\section*{When can copper plate onto silicon from a wet bath?}

A dissolved metal ion becomes a deposit on silicon by taking electrons from the silicon:
\begin{equation}
\mathrm{M}^{z+}(\mathrm{aq}) + z\,e^-(\mathrm{Si}) \;\rightleftharpoons\; \mathrm{M}(\mathrm{s}).
\label{eq:reaction}
\end{equation}
For copper from $\mathrm{Cu}^{2+}$, $z=2$. The silicon is held at a mixed potential $E_{\mathrm{Si}}$, set by the other reactions on its surface. This guide derives, in two ways, the condition for plating a pure metal: the ion activity $a$ must exceed
\begin{equation}
a_{\min} = \exp\!\left[\frac{zF\,(E_{\mathrm{Si}}-E^0)}{RT}\right].
\label{eq:threshold}
\end{equation}

\paragraph{Conventions.} $E^0$ is the standard potential of the $\mathrm{M}^{z+}/\mathrm{M}$ couple at the bath temperature $T$. Both $E^0$ and $E_{\mathrm{Si}}$ refer to the same reference electrode, and a higher value means a more positive electrode. The activity $a$ is dimensionless, belongs to the free ion next to the surface, and equals 1 in the standard state used for $E^0$. Pure bulk metal has activity 1. $F$ is the Faraday constant and $R$ the gas constant.

\paragraph{Predict.} Hydrogen peroxide is added to the HF and raises $E_{\mathrm{Si}}$. Does copper now need a higher or a lower activity to plate?

\paragraph{Check.} Higher. The exponent in \eqref{eq:threshold} grows with $E_{\mathrm{Si}}$, because a more positive silicon electrode holds its electrons at lower energy and gives them up less readily.

\section*{Why peroxide raises the mixed potential}

Let $j(E)$ be the net current density at the silicon surface before peroxide is added, with oxidation counted positive and the copper current left out. The mixed potential $E_1$ is the potential at which oxidation and reduction cancel, $j(E_1)=0$. Assume that $j$ increases strictly with $E$. Assume also that peroxide leaves $j$ unchanged and adds a reduction current of magnitude $j_p(E)>0$. The new mixed potential $E_2$ satisfies
\begin{equation}
j(E_2)-j_p(E_2)=0 .
\label{eq:mixed}
\end{equation}

\paragraph{Predict.} Which is larger, $E_1$ or $E_2$? Use the sign of $j(E_2)$.

\paragraph{Check.} Equation \eqref{eq:mixed} gives $j(E_2)=j_p(E_2)>0=j(E_1)$. Since $j$ increases with $E$, it follows that $E_2>E_1$. From here on, $E_{\mathrm{Si}}$ stands for whichever mixed potential applies, and plating is taken to leave it unchanged.

\section*{Route one: the balance of free energy}

This route asks whether reaction \eqref{eq:reaction} lowers the free energy. All energies are per mole.

\paragraph{Step 1: the ion.} In a solution at electric potential $\phi_s$, the electrochemical potential of the ion is
\begin{equation}
\tilde\mu_{\mathrm{ion}} = \mu^0_{\mathrm{ion}} + RT\ln a + zF\phi_s .
\label{eq:ion}
\end{equation}

\paragraph{Step 2: the reference electrode.} Its half-reaction $\mathrm{Ox}+m\,e^-\rightleftharpoons\mathrm{Red}$ is at equilibrium with the same solution potential. If Ox carries charge number $q$, Red carries $q-m$, and the balance reads
\begin{equation}
\mu_{\mathrm{Ox}} + qF\phi_s + m\,\tilde\mu_e^{\mathrm{ref}}
= \mu_{\mathrm{Red}} + (q-m)F\phi_s .
\end{equation}
Solving for the electrons in the reference electrode gives
\begin{equation}
\tilde\mu_e^{\mathrm{ref}} = C - F\phi_s ,\qquad
C=\frac{\mu_{\mathrm{Red}}-\mu_{\mathrm{Ox}}}{m}.
\label{eq:ref}
\end{equation}
The composition of the reference electrode is fixed, so $C$ is a constant at given temperature and pressure.

\paragraph{Step 3: the silicon.} A voltmeter with identical leads reads the difference in electron electrochemical potential, divided by $-F$. Hence
\begin{equation}
\tilde\mu_e^{\mathrm{Si}} = \tilde\mu_e^{\mathrm{ref}} - F E_{\mathrm{Si}}
= C - F\phi_s - F E_{\mathrm{Si}} .
\label{eq:silicon}
\end{equation}

\paragraph{Predict.} The solution potential $\phi_s$ appears in \eqref{eq:ion} and in \eqref{eq:silicon}. What happens to it when one ion and $z$ electrons are added up?

\paragraph{Check.} The ion contributes $+zF\phi_s$ and the electrons contribute $-zF\phi_s$, so it cancels. The affinity, which is the free energy released per mole plated, becomes
\begin{align}
A &= \tilde\mu_{\mathrm{ion}} + z\,\tilde\mu_e^{\mathrm{Si}} - \mu^0_{\mathrm{M}} \nonumber\\
&= \mu^0_{\mathrm{ion}} + zC - \mu^0_{\mathrm{M}} + RT\ln a - zFE_{\mathrm{Si}} .
\label{eq:affinity1}
\end{align}

\paragraph{Step 4: bring in the standard potential.} By definition, $E^0$ is the potential at which the couple is at equilibrium when $a=1$ and the metal is pure. Setting $A=0$, $a=1$ and $E_{\mathrm{Si}}=E^0$ in \eqref{eq:affinity1} gives
\begin{equation}
\mu^0_{\mathrm{ion}} + zC - \mu^0_{\mathrm{M}} = zFE^0 .
\end{equation}
The affinity is therefore
\begin{equation}
A = RT\ln a + zF\,(E^0-E_{\mathrm{Si}}) .
\label{eq:affinity2}
\end{equation}

\paragraph{Step 5: apply the second law.} At fixed temperature, pressure and electron electrochemical potential, a reaction that is coupled to others through the electrons alone can have a net forward rate only if $A>0$. Thus plating requires
\begin{equation}
\ln a > \frac{zF\,(E_{\mathrm{Si}}-E^0)}{RT} .
\end{equation}
The exponential function is increasing, so exponentiating both sides preserves the inequality and gives $a>a_{\min}$ with \eqref{eq:threshold}. This completes the first derivation.

\section*{Route two: counting forward and backward steps}

This route starts from rates and uses no chemical potential of the dissolved ion. Let the ion take up its electrons one at a time, in steps $i=1,\dots,z$. Write $x_i$ for the activity of the species that has taken up $i$ electrons. The ends of the chain are fixed: $x_0=a$ for the ion and $x_z=1$ for the pure metal. The net rate of step $i$ is
\begin{equation}
v_i = k_i\,x_{i-1} - k_{-i}\,x_i ,
\label{eq:steprate}
\end{equation}
with positive rate coefficients $k_i$ and $k_{-i}$.

\paragraph{Step 1: the effect of potential.} Measure free energies relative to the final state of a step. At potential $E$, the initial state, which includes one mole of electrons in the silicon, lies lower by $FE$ than at $E=0$. Let the transition state lie lower by $(1-\beta_i)FE$.

\paragraph{Predict.} By how much do the forward and backward barriers change?

\paragraph{Check.} The forward barrier changes by $-(1-\beta_i)FE+FE=\beta_iFE$. The backward barrier changes by $-(1-\beta_i)FE$. With rates proportional to $\exp(-\text{barrier}/RT)$,
\begin{equation}
k_i = k_i^0\,e^{-\beta_i FE/RT},\qquad
k_{-i}=k_{-i}^0\,e^{(1-\beta_i)FE/RT}.
\label{eq:barriers}
\end{equation}
In the ratio $K_i=k_i/k_{-i}$ the parameter $\beta_i$ cancels:
\begin{equation}
K_i = \frac{k_i^0}{k_{-i}^0}\,e^{-FE/RT}.
\label{eq:ratio}
\end{equation}

\paragraph{Step 2: join the steps.} In a steady state no intermediate accumulates, so every step runs at the same net rate $v$. Define $P_0=1$ and $P_i=K_1K_2\cdots K_i$. Dividing \eqref{eq:steprate} by $k_{-i}P_i$ gives
\begin{equation}
\frac{v}{k_{-i}P_i} = \frac{x_{i-1}}{P_{i-1}} - \frac{x_i}{P_i}.
\label{eq:telescope}
\end{equation}

\paragraph{Predict.} Add this equation over all $z$ steps. Which terms survive on the right?

\paragraph{Check.} Each intermediate appears once with a plus sign and once with a minus sign. The two ends survive:
\begin{equation}
v\,S = a-\frac{1}{P_z},\qquad
S=\sum_{i=1}^{z}\frac{1}{k_{-i}P_i}>0 .
\label{eq:netrate}
\end{equation}
Since $S$ is positive, the sign of $v$ is the sign of $a-1/P_z$.

\paragraph{Step 3: identify the threshold.} Multiplying the ratios \eqref{eq:ratio} gives
\begin{equation}
\frac{1}{P_z}=B\,e^{zFE/RT},\qquad
B=\prod_{i=1}^{z}\frac{k_{-i}^0}{k_i^0}.
\end{equation}
At $E=E^0$ and $a=1$ the couple is at equilibrium and $v=0$. Equation \eqref{eq:netrate} then requires $B=e^{-zFE^0/RT}$. At $E=E_{\mathrm{Si}}$,
\begin{equation}
v = \frac{1}{S}\left(a-\exp\!\left[\frac{zF(E_{\mathrm{Si}}-E^0)}{RT}\right]\right)
=\frac{a-a_{\min}}{S}.
\label{eq:final}
\end{equation}
Net plating, $v>0$, occurs in this model if and only if $a>a_{\min}$. At $a=a_{\min}$ the net rate vanishes. Below it, metal already present dissolves. This completes the second derivation.

\section*{What each route assumes}

\paragraph{Both routes.} The silicon stays at $E_{\mathrm{Si}}$, the temperature is uniform, and the deposit is pure bulk metal. Both use the definition of $E^0$ as the equilibrium potential at unit activities.

\paragraph{Route one.}
\begin{itemize}
\item The electrons in the silicon have one electrochemical potential, up to the place where the metal forms.
\item The reference electrode is at equilibrium, and no potential difference separates its solution from the bath.
\item Reaction \eqref{eq:reaction} is coupled to other reactions through the electrons alone.
\end{itemize}
No sequence of steps is assumed. The result fixes the permitted direction and leaves the rate open.

\paragraph{Route two.}
\begin{itemize}
\item The ion is reduced through a chain of one-electron steps, with no side reactions of the intermediates.
\item Each rate is proportional to the activity of the species consumed.
\item The barriers follow \eqref{eq:barriers}, and the intermediates are in a steady state.
\end{itemize}
These stronger premises yield a rate as well as a direction. At fixed potential, $S$ does not depend on $a$, so \eqref{eq:final} is linear in the excess activity $a-a_{\min}$.

\section*{Try it on a model copper bath}

Take a model HF bath at 298 K with a divalent ion, written $\mathrm{Cu}^{2+}$, at a given activity of 1.0 × 10⁻⁷. The standard potential is assumed to be 0.35 V. The mixed potential is assumed to be 0.05 V without peroxide and 0.20 V with it, all on one reference scale. The results below belong to this model.

\paragraph{Predict.} In which of the two baths can pure copper plate? Compare the activity with each threshold before reading the last column.

\begin{center}
\begin{tabular}{lccc}
Bath & $E_{\mathrm{Si}}$ (V) & $a_{\min}$ & $A$ (kJ/mol)\\
\hline
HF & 0.05 & 7.13 × 10⁻¹¹ & 18.0\\
HF with peroxide & 0.20 & 8.44 × 10⁻⁶ & −11.0
\end{tabular}
\end{center}

\paragraph{Check.} The activity lies above the first threshold and below the second. Pure copper can plate in the bath without peroxide and cannot plate in the bath with it. The affinity \eqref{eq:affinity2} changes sign accordingly. The assumed rise in potential multiplies the threshold by 1.18 × 10⁵.

\paragraph{Predict.} How far must peroxide raise the mixed potential to stop plating at this activity?

\paragraph{Check.} Setting $a=a_{\min}$ and solving for the potential gives
\begin{equation}
E^{*}=E^0+\frac{RT}{zF}\ln a .
\end{equation}
Here $E^{*}$ is 0.143 V. The mixed potential must therefore rise by at least 93.0 mV from its value without peroxide. Each further factor of ten in the threshold costs $RT\ln 10/(zF)$, or 29.6 mV.

The mixed potential $E_{\mathrm{Si}}$ is varied in the figure, which shows the threshold $a_{\min}$ for pure copper on a logarithmic scale, with $T$ = 298 K, $z=2$ and $E^0$ = 0.35 V held fixed. The threshold rises as a straight line and crosses the bath activity of 1.0 × 10⁻⁷ at $E^{*}$. The bath without peroxide lies to the left of this crossing, where copper can plate, and the bath with peroxide lies to the right, where it cannot.

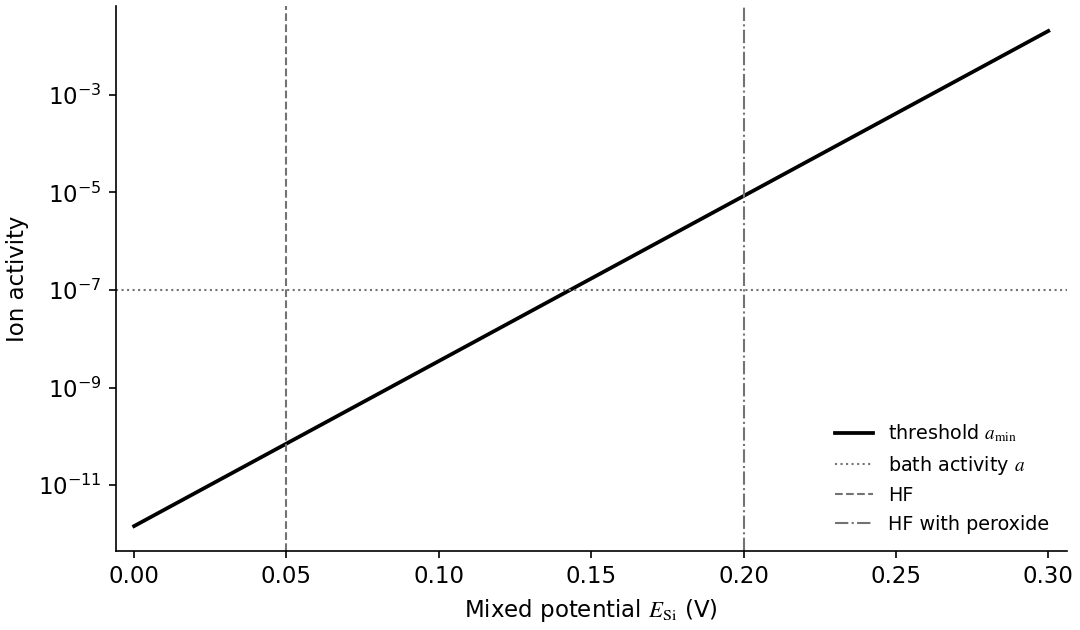

\paragraph{Predict.} Suppose the deposit has activity $a_{\mathrm{M}}$ instead of 1. How does the threshold change?

\paragraph{Check.} In route one, $\mu^0_{\mathrm{M}}$ becomes $\mu^0_{\mathrm{M}}+RT\ln a_{\mathrm{M}}$. In route two, $x_z$ becomes $a_{\mathrm{M}}$. Both changes give the condition
\begin{equation}
a>a_{\mathrm{M}}\exp\!\left[\frac{zF(E_{\mathrm{Si}}-E^0)}{RT}\right].
\end{equation}
In the model bath with peroxide, a deposit is therefore permitted if its activity is below 0.0118. The protection calculated for pure copper does not extend to such a deposit.